Office hours: five changes to the hold voltage of a gain cell

STUDENT: I have a gain cell with an n-channel indium gallium zinc oxide (IGZO) write transistor and a storage node of 1 fF. It must keep a stored high level for 1000 s at 300 K. The question is how the hold voltage on the write word line must respond when one condition changes: ten times the retention, half the capacitance, a higher temperature, a lower threshold, or a second leakage path. I would rather just compute all five.

LECTURER: Predict the sign and size first, then compute. Let's fix the conventions. During hold the bit line sits at 0 V and the node stays above it. The source of an n-channel transistor is the terminal at the lower potential, so here it is the bit line. V_hold is the word-line voltage measured from that source. V_T is the gate-source voltage at which the current equals I_c (W/L), with W and L the channel width and length. Below V_T the model current is

I_off = I_c (W/L) 10^(−(V_T − V_hold)/S),

where S is the gate swing per decade of current.

STUDENT: But the node droops while it leaks. Doesn't the current change with it?

LECTURER: The gate-source voltage doesn't, because the source is the bit line and not the node. We also take the current as independent of the drain voltage. Then I_off is constant during hold, and the node loses I_off t/C in a time t. Demand that this be at most dV:

I_c (W/L) 10^(−(V_T − V_hold)/S) t/C ≤ dV.

Take the logarithm and solve:

V_T − V_hold ≥ U, with U = S D and D = log₁₀[I_c (W/L) t/(C dV)].

D is the number of decades by which the current must fall below its threshold value. U is the gate voltage that buys them. The highest permitted hold voltage is V_T − U.

STUDENT: I need numbers for that.

LECTURER: Use assumed model parameters: S = 80 mV per decade, I_c = 10 nA, W/L = 2, dV = 0.1 V and V_T = 0.4 V. The permitted current is C dV/t = 1.00 × 10⁻¹⁹ A. That gives D = 11.30 decades and U = 0.904 V, so V_hold may be at most -0.504 V. All the voltages that follow belong to this model.

CHANGE 1: TEN TIMES THE RETENTION

LECTURER: The retention target rises from 1000 s to 10000 s. What happens to V_hold?

STUDENT: Ten times the time sounds like a huge demand. I'd expect U to grow by a large factor.

LECTURER: Ask what the current must do. The same charge C dV may now leave over ten times the time, so the current must fall by one more decade. One decade costs one S. The word line must go lower by S, whatever U was before.

STUDENT: And the calculation agrees?

LECTURER: Replace t by 10t:

ΔU = S log₁₀(10t/t) = S = 80 mV.

U becomes 0.984 V, and the limit on V_hold moves to -0.584 V. The retention is multiplied by ten, while the voltage gets an added term.

CHANGE 2: HALF THE NODE CAPACITANCE

STUDENT: Now I shrink the node to half its capacitance. Half the charge, so half the retention, so surely this is a serious loss.

LECTURER: Half the retention at a fixed hold voltage, yes. But we are asking what voltage restores it. The permitted current is halved, which is less than one decade. So U must rise, by less than S.

STUDENT: By how much less?

LECTURER: C stands in the denominator of the logarithm, so

ΔU = S log₁₀ 2 = 24.1 mV.

The limit on V_hold moves down to -0.528 V.

STUDENT: What if the transistor shrinks too? Say I halve W and keep L.

LECTURER: Then I_c (W/L) is halved along with C dV. Their ratio stays the same, so D and U stay the same. The capacitance alone doesn't set the voltage; the ratio (W/L)/C does, at fixed L, t and dV.

CHANGE 3: A HIGHER TEMPERATURE

LECTURER: Warm the cell from 300 K to 360 K. Assume that V_T stays fixed and that S = n (k_B T/q) ln 10 with a fixed factor n, where k_B is the Boltzmann constant and q the elementary charge. Predict again.

STUDENT: S goes up in proportion to T, from 80 mV to 96 mV. That's 16 mV. So V_hold drops by 16 mV?

LECTURER: That is the added price of one decade. How many decades are you buying?

STUDENT: D of them. So every decade gets dearer, and the increase is multiplied by D.

LECTURER: Right. The current at threshold is fixed by the definition of V_T, and the permitted current hasn't changed, so D is unchanged. With T₁ and T₂ the old and new temperatures,

U(T₂) = U(T₁) T₂/T₁,
ΔU = U(T₁) (T₂ − T₁)/T₁ = 181 mV.

The limit on V_hold falls to -0.685 V.

STUDENT: Suppose I refuse to move the word line. I keep the old hold voltage and accept some loss of retention.

LECTURER: The old U now buys U/S(T₂) = D T₁/T₂ decades instead of D. The missing decades come straight out of the retention time:

t(T₂) = t(T₁) 10^(−D (1 − T₁/T₂)) = 13.1 s.

STUDENT: From 1000 s down to that, for a change of 60 K?

LECTURER: Yes, because the relative change in S acts on all D decades, and the result sits in an exponent.

CHANGE 4: A LOWER THRESHOLD

STUDENT: Next, back at 300 K, the threshold falls by 50 mV, with everything else fixed. V_T isn't in D, so nothing happens.

LECTURER: Nothing happens to U. But U is a distance measured down from V_T. If the upper end of that distance moves down, where does the lower end go?

STUDENT: Down by the same amount. So V_hold must fall by 50 mV, one for one.

LECTURER: And the calculation is V_hold ≤ V_T − U, which gives a new limit of -0.554 V. If you leave the word line where it was, the current rises by 10^(δ/S), where δ is the fall in threshold. The retention is multiplied by

10^(−δ/S) = 0.237,

which leaves 237 s.

STUDENT: Would an error on the word line do the same?

LECTURER: Yes. The current depends on V_T − V_hold, so a word line that sits δ too high has the same effect as a threshold that is δ too low.

CHANGE 5: A SECOND LEAKAGE PATH

STUDENT: Then retention is simply for sale at one S per decade. I can keep lowering the word line and reach any time I like.

LECTURER: In the model so far, yes. Now add a second path that drains the node with an assumed constant current I_0 = 5 × 10⁻²¹ A, independent of the word line. Predict the price of going from 1000 s to 10000 s.

STUDENT: The total current must still fall by one decade. So, one S?

LECTURER: The total must fall by one decade, but I_0 doesn't fall at all. Who makes up for it?

STUDENT: The write transistor. It has to fall by more than a decade, so the price is above S.

LECTURER: And there is a time at which I_0 alone uses the whole allowance:

t_m = C dV/I_0 = 20000 s.

At t_m the transistor current would have to be zero, which no finite gate voltage gives in this model. Beyond t_m, I_0 alone already breaks the limit.

STUDENT: Show me the price before that point.

LECTURER: The transistor may pass C dV/t − I_0, so for t < t_m

U = S log₁₀[I_c (W/L)/(C dV/t − I_0)].

Write the allowance as (C dV/t)(1 − t/t_m). Going from t to 10t, with 10t < t_m, costs

ΔU = S {1 + log₁₀[(1 − t/t_m)/(1 − 10t/t_m)]} = 102 mV,

against 80 mV without the second path.

STUDENT: So it isn't one S per decade right up to a sudden stop?

LECTURER: No. Differentiate U with respect to log₁₀ t and you get the local price:

dU/d(log₁₀ t) = S/(1 − t/t_m).

It is 84.2 mV per decade at 1000 s and 160 mV per decade at 10000 s. It grows without bound as t approaches t_m. The price of one S per decade is the limit t/t_m → 0.

The retention time t is varied in the plot of U with and without the second path, at fixed C = 1 fF, dV = 0.1 V, S = 80 mV per decade, I_c = 10 nA, W/L = 2 and I_0 = 5 × 10⁻²¹ A. Without the second path, U rises along a straight line on the logarithmic time axis. With it, U follows nearly the same line at short times and then bends upward as t approaches t_m = 20000 s, which lies just beyond the plotted range.

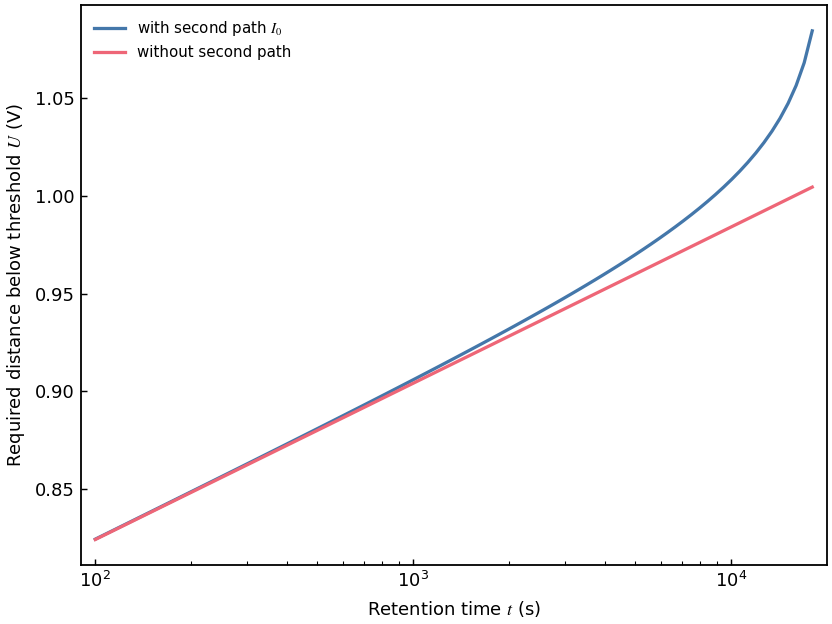

TWO CHANGES TOGETHER

STUDENT: One last objection. Remove the second path again. I want ten times the retention and the higher temperature. I add the two separate answers, 80 mV and 181 mV, and I'm done.

LECTURER: Reason first. At which temperature do you buy the extra decade?

STUDENT: At the higher one. So it costs the new S, not the old one. My sum is too small.

LECTURER: By exactly the difference between the two swings. The full calculation is

U = S(T₂) (D + 1) = 1.181 V,
ΔU = D [S(T₂) − S(T₁)] + S(T₂) = 277 mV.

Your sum gives 261 mV, which is short by S(T₂) − S(T₁) = 16 mV.

STUDENT: Then I can sort the changes by where they act. Time, capacitance and W/L change the number of decades. Temperature changes the price of each decade. The threshold moves the point I measure from. The second path takes part of the permitted current away.